# One-node model of an emitting floating wall

I take a model magnesium oxide coating on an electrode in a neon process plasma. The coating's surface potential $V$, measured from the sheath edge, is the one unknown. Conventions: $e>0$, $T_e$ is an energy, $m$ and $M$ are the electron and ion masses, and $n_s$ is the edge density.

**Premises**

- Cold, singly charged ions enter at the Bohm speed, so $\Gamma_i=n_s\sqrt{T_e/M}$.
- Electrons moving towards the wall are half-Maxwellian at the edge, and the sheath is collisionless with a monotonic potential and $V\le 0$.
- Each incident electron releases $g<1$ cold electrons on average, with $g$ independent of energy. All of them escape to the plasma. Ions release none.
- The emitted space charge is neglected.
- The electrode is held at a fixed potential relative to the edge. The coating has a constant capacitance $C$ per area, and the sheath capacitance is omitted.

**Fluxes.** An electron reaches the wall if its normal speed at the edge exceeds $v_0=\sqrt{2e|V|/m}$. Hence

$$\Gamma_e=n_s\int_{v_0}^{\infty}v\sqrt{\frac{m}{2\pi T_e}}\,e^{-mv^2/2T_e}\,dv=n_s\sqrt{\frac{T_e}{2\pi m}}\;e^{eV/T_e}.$$

**One mode.** The surface charge obeys $C\,dV/dt=e[\Gamma_i-(1-g)\Gamma_e]$. I set

$$\psi=\frac{eV}{T_e},\qquad s=\frac{t}{\tau},\qquad \tau=\frac{CT_e}{e^2\Gamma_i},\qquad r=(1-g)\sqrt{\frac{M}{2\pi m}}.$$

Then $d\psi/ds=1-re^{\psi}$. The substitution $y=e^{-\psi}$ makes this linear:

$$\frac{dy}{ds}=r-y .$$

Starting from $V=0$, I get

$$V(t)=-\frac{T_e}{e}\ln\!\left[r+(1-r)e^{-t/\tau}\right].$$

For $r>1$ the potential stays non-positive, as the flux law requires, and tends to

$$V_f=-\frac{T_e}{e}\ln\!\left[(1-g)\sqrt{\frac{M}{2\pi m}}\right].$$

**Comparison with the general statement.** Zero net current, $\Gamma_i=(1-g)\Gamma_e$, gives the same $V_f$ without using $C$. The capacitance sets the time scale $\tau$ and drops out of the end point.

**Numbers.** I use $M=$ 20.18 amu and assume $T_e=$ 3 eV and $g=$ 0.6. Then $r=$ 30.6.

| Case | $V$ (V) |
|---|---|
| model, $t=\tau$ | -8.94 |
| model, $t=5\tau$ | -10.24 |
| model, $t\to\infty$ | -10.26 |
| zero net current, solved numerically | -10.26 |
| same plasma, $g=0$ | -13.01 |

Emission raises the floating potential by $(T_e/e)\ln[1/(1-g)]=$ 2.75 V.

The charging transient $V(t)$ is compared with the potential of zero net current, for the emitting coating with $g=$ 0.6 and for $g=0$, both at $T_e=$ 3 eV and $M=$ 20.18 amu. Each curve falls steeply at first and then levels off at its own zero-current line, which lies higher with emission.

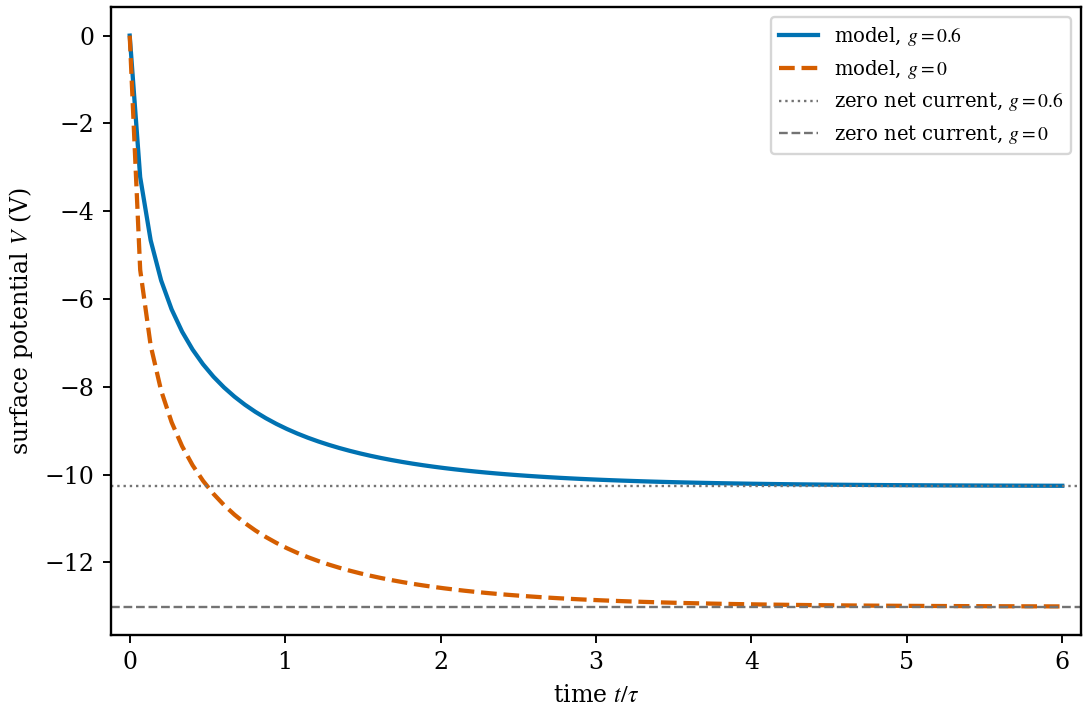

**Space-charge check.** Below the space-charge limit, emitted charge does not reverse the wall field. I estimate its effect with $V_f$, the fluxes and the edge values held fixed, and with zero field at the edge. Let $\chi=e|V_f|/T_e$. For Boltzmann plasma electrons and no emitted charge, integrating Poisson's equation once gives

$$\frac{\varepsilon_0E_w^2}{2n_sT_e}=\sqrt{1+2\chi}+e^{-\chi}-2 .$$

Emitted electrons that start at rest carry the flux $g\Gamma_i/(1-g)$. Their charge lowers the right side by

$$\delta=\frac{g}{1-g}\sqrt{\frac{2\chi m}{M}} .$$

Here the right side is 0.833 and $\delta=$ 0.0205. The difference is positive, so in this estimate the wall field keeps its sign and the emitted electrons still escape.